INCOMPLETE LU FOR CONTINUITY MATRICES: EXISTENCE, PIVOTS AND CONVERGENCE

1. Statement

Conventions. Matrix and vector inequalities hold entry by entry. A Z-matrix is a real square matrix with nonpositive off-diagonal entries. A nonsingular M-matrix is a Z-matrix whose inverse exists and is nonnegative. L has unit diagonal, and the pivots are the diagonal entries of U. "Complete" refers to LU elimination in the same ordering with nothing dropped.

Let A be a fixed-potential continuity matrix of size N that is a nonsingular M-matrix. Let P be a fixed set of positions (i,j) that contains the diagonal. Incomplete LU on P runs through k = 1, …, N as follows.

(i) In the remaining matrix, set to zero the entries of row k and column k that lie outside P.
(ii) Store row k as u_kj for j ≥ k, and store l_ik = a_ik/a_kk for i > k.
(iii) Replace a_ij by a_ij − l_ik u_kj for i, j > k.

Then, in arithmetic without rounding:

(a) No pivot vanishes, so the factorisation exists.
(b) Each pivot is positive and no smaller than the complete pivot with the same index.
(c) With M = LU and R = M − A, the splitting A = M − R is regular: M⁻¹ ≥ 0 and R ≥ 0.
(d) K = M⁻¹R has spectral radius below 1. The iteration x⁽ᵏ⁺¹⁾ = K x⁽ᵏ⁾ + M⁻¹b therefore converges to A⁻¹b from every start.

2. The smallest model and its closed form

Let P hold all nonzero positions of A. For N = 1 or 2, elimination alters no off-diagonal entry, so nothing is dropped and R = 0. A nonzero R needs at least three unknowns, and three suffice.

Take the p-type base of a model silicon solar cell, 0 ≤ x ≤ 4h, with nodes at h, 2h and 3h. The unknown n is the minority-electron density in excess of equilibrium. It is zero at the junction edge x = 0 and at the back contact x = 4h. The potential is fixed and changes by the same amount Δ, in units of k_BT/e, over each interval in the direction of increasing x. The diffusion coefficient D, the lifetime τ and the generation rate G are constant.

Number the middle node first, in the order 2h, h, 3h. The equations are A n = (h²G/D)(1, 1, 1)ᵀ with

A =
[  a   −r   −p ]
[ −p    a    0 ]
[ −r    0    a ]

p = B(Δ), r = B(−Δ), B(z) = z/(exp z − 1), B(0) = 1,
s = h²/(Dτ) > 0, a = p + r + s.

Write g² = pr and d = a − g²/a. The results are:

Complete pivots: a, d, (1 − ρ²)d
Incomplete pivots: a, d, d
Spectral radius of K: ρ = g²/(a² − g²)

In terms of the physical parameters,

ρ = 1/[(2 cosh(Δ/2) + s/g)² − 1] < 1/3, with g = (Δ/2)/sinh(Δ/2) and g = 1 at Δ = 0.

3. Proof of the general statement

Criterion. A Z-matrix A is a nonsingular M-matrix if and only if some v > 0 satisfies Av > 0.

If A is a nonsingular M-matrix, take v = A⁻¹(1, …, 1)ᵀ. Each row of A⁻¹ is nonnegative and not zero, so v > 0, and Av > 0 by construction.

Conversely, Av > 0 gives a_ii v_i > −Σ_{j≠i} a_ij v_j ≥ 0, so the diagonal part E of A is positive. Put C = I − E⁻¹A ≥ 0. Then Cv = v − E⁻¹Av < v, hence Cv ≤ θv for some θ < 1, and Cᵏv ≤ θᵏv. The series ΣCᵏ converges, and A⁻¹ = (ΣCᵏ)E⁻¹ ≥ 0. This also shows that a nonsingular M-matrix has a positive diagonal.

Dropping. Replacing nonpositive off-diagonal entries by zero gives a Z-matrix A′ ≥ A. With the v of the criterion, A′v ≥ Av > 0. Thus A′ is again a nonsingular M-matrix.

Elimination. Let S have the entries a_ij − a_i1 a_1j/a_11 for i, j > 1. The subtracted term is nonnegative, so S is a Z-matrix. Since det A = a_11 det S, S is nonsingular. Its inverse is the trailing block of A⁻¹ and is therefore nonnegative. Thus S is a nonsingular M-matrix.

Pivots. Suppose the remaining matrix A′ of the incomplete process and the remaining matrix A″ of the complete process are nonsingular M-matrices with A′ ≥ A″. This holds at the start, where they are equal. Dropping raises entries of A′ and preserves both properties. In the elimination that follows,

0 ≤ a′_i1 a′_1j/a′_11 ≤ a″_i1 a″_1j/a″_11,

because the off-diagonal magnitudes in A′ are no larger and its pivot is no smaller. The new remaining matrices obey the same inequality, and both are nonsingular M-matrices. By induction all pivots are positive and ordered as stated, which proves (a) and (b).

Regular splitting. The stored off-diagonal entries of L and U are nonpositive. Hence L = I − F with F ≥ 0 strictly lower triangular, and L⁻¹ = I + F + … + Fᴺ⁻¹ ≥ 0. Factoring out the positive diagonal of U gives U⁻¹ ≥ 0 in the same way, so M⁻¹ = U⁻¹L⁻¹ ≥ 0.

At positions in P, the elimination formulas give (LU)_ij = a_ij, so R_ij = 0. At positions outside P, the entry is dropped at step min(i,j), which leaves

R_ij = Σ_{k<min(i,j)} l_ik u_kj − a_ij ≥ 0.

This proves (c).

Convergence. From M⁻¹ = (I − K)A⁻¹ and K ≥ 0,

(I + K + … + Kᵐ)M⁻¹ = (I − Kᵐ⁺¹)A⁻¹ ≤ A⁻¹.

The partial sums have nonnegative terms and are bounded, so KᵐM⁻¹ → 0. Multiplication by M gives Kᵐ → 0, hence the spectral radius of K is below 1. This proves (d).

4. Derivation of the model

Matrix. Let u be the potential in units of k_BT/e. With the Einstein relation for nondegenerate electrons, the particle flux is Γ = D(n u′ − n′). The equilibrium density is proportional to exp u and carries no flux, so the excess density obeys the same linear law.

Take Γ constant and u linear between neighbouring nodes i and i+1. Multiplying the flux law by exp(−u) and integrating over the interval gives the Scharfetter–Gummel flux

Γ_{i+1/2} = (D/h)[B(−Δ)n_i − B(Δ)n_{i+1}].

The balance over one box, with linear recombination n/τ, is

Γ_{i+1/2} − Γ_{i−1/2} + h n_i/τ = hG.

Multiplication by h/D gives the matrix of section 2.

M-property. The column sums of A follow from a = p + r + s: column 1 gives a − p − r = s, column 2 gives a − r = p + s, and column 3 gives a − p = r + s. All are positive. The criterion with v = (1, 1, 1)ᵀ applies to Aᵀ, and transposing the inverse shows that A is a nonsingular M-matrix.

Factors. Eliminating the middle node creates −p²/a at position (2,3) and −r²/a at position (3,2). Both lie outside P and are dropped. This gives

L =
[  1     0   0 ]
[ −p/a   1   0 ]
[ −r/a   0   1 ]

U =
[ a   −r   −p ]
[ 0    d    0 ]
[ 0    0    d ]

The nonzero entries of R are R_23 = p²/a and R_32 = r²/a. Complete elimination retains the two created entries, and its last pivot is

d − p²r²/(a²d) = (1 − ρ²)d, with ρ = pr/(ad) = g²/(a² − g²).

Spectral radius. The first row of R is zero, so LR = R and K = U⁻¹R. The first column of K is zero, and its trailing block is

[ 0      ρp/r ]
[ ρr/p   0    ]

The eigenvalues of K are 0, ρ and −ρ. By the Cayley–Hamilton theorem K³ = ρ²K. After the first sweep, every two further sweeps multiply each component of the error by ρ².

Bound. The definition of B gives p + r = 2g cosh(Δ/2), hence a = 2g cosh(Δ/2) + s > 2g. Substitution in ρ gives the formula of section 2 and ρ < 1/3.

5. Numbers

Take a temperature of 300 K and a base thickness 4h = 0.02 cm. The diffusion length √(Dτ) = 0.01 cm is assumed, as is a potential fall of 20 mV per interval from the junction towards the back contact. Then

Δ = −0.774, s = 0.250, p = 1.44, r = 0.663, a = 2.35.

The inequality p > r expresses drift of electrons towards the junction. Three patterns give:

Pattern | Pivots | Spectral radius
Diagonal | 2.349, 2.349, 2.349 | 0.587
Nonzero positions of A | 2.349, 1.944, 1.944 | 0.208
All positions | 2.349, 1.944, 1.859 | 0

For the diagonal pattern, M = aI and the spectral radius is √2 g/a. For all positions, M = A and R = 0.

Starting from n = 0 on the second pattern, the densities in units of h²G/D are:

Sweeps | n(h) | n(2h) | n(3h)
1 | 0.82910 | 1.0630 | 0.65964
2 | 1.1271 | 1.1958 | 0.73937
3 | 1.1632 | 1.2235 | 0.76803
Solution | 1.1783 | 1.2308 | 0.77295

The error after sweep 3 is ρ² = 0.0434 times the error after sweep 1. The densities rise towards the solution because x⁽ᵏ⁾ is the sum of the nonnegative terms KʲM⁻¹b with j < k.

6. Comparison with the general statement

The model displays each part of the statement. The first two pivots equal the complete ones, the third is larger by the factor 1/(1 − ρ²), R is nonnegative, and ρ is below 1.

It also shows what the M-property contributes. Let a, p and r be free positive numbers, and write A = aI − H. The matrix H is nonnegative and has eigenvalues 0 and ±√2 g.

• If a > √2 g, the series ΣHᵏ/aᵏ⁺¹ converges to A⁻¹ ≥ 0, so A is a nonsingular M-matrix. Both incomplete patterns have spectral radius below 1.
• If a = √2 g, A is singular and ρ = 1.
• If g < a < √2 g, then (A⁻¹)_11 = a/(a² − 2g²) < 0 and A is not an M-matrix. The incomplete pivots a, d, d are still positive, but ρ > 1 and the last complete pivot is negative.

Positive incomplete pivots therefore do not by themselves ensure convergence. Within the range a > g, the model converges on the nonzero pattern of A exactly when A is a nonsingular M-matrix.

This loss of convergence at the M-matrix boundary is plotted as the spectral radius of K against a/g for the two incomplete patterns, with a, p and r free, so that a/g is the only parameter. Both curves pass through 1 at a = √2 g. Above this value the nonzero pattern of A has the smaller radius, and below it the larger one.

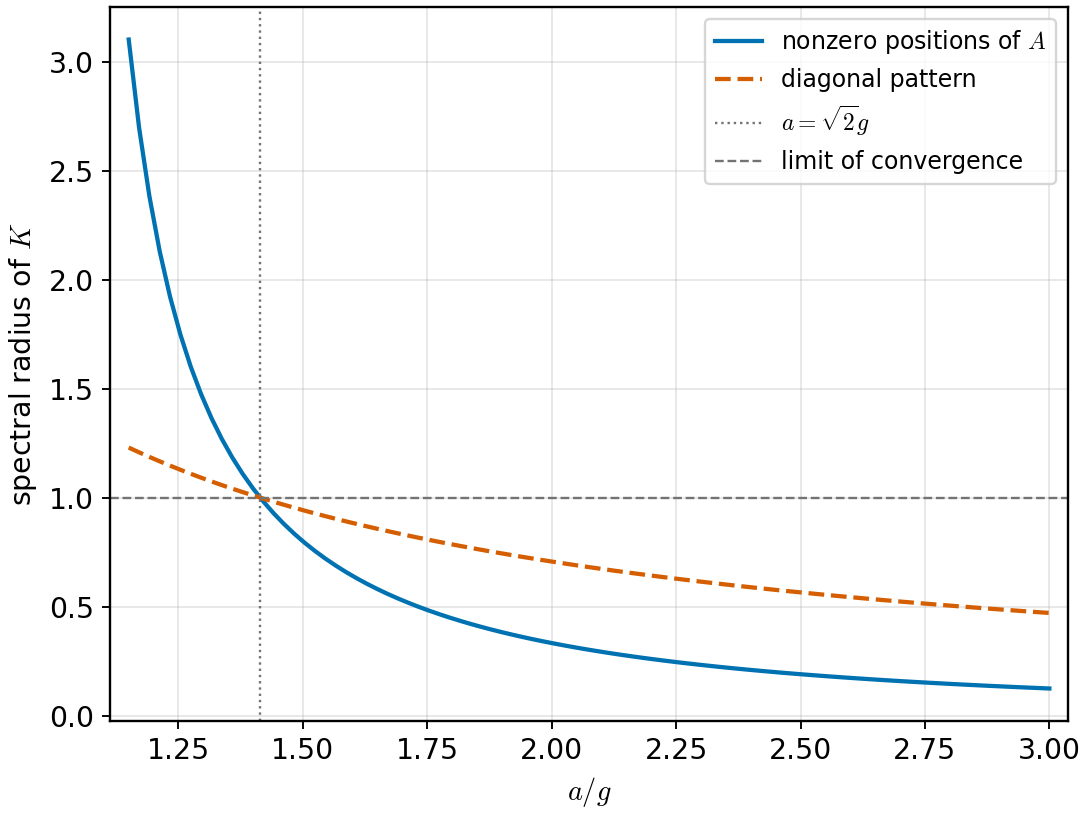

The ordering matters as well. In the order h, 2h, 3h the same matrix is tridiagonal, elimination creates no entry outside its pattern, and incomplete LU coincides with complete LU.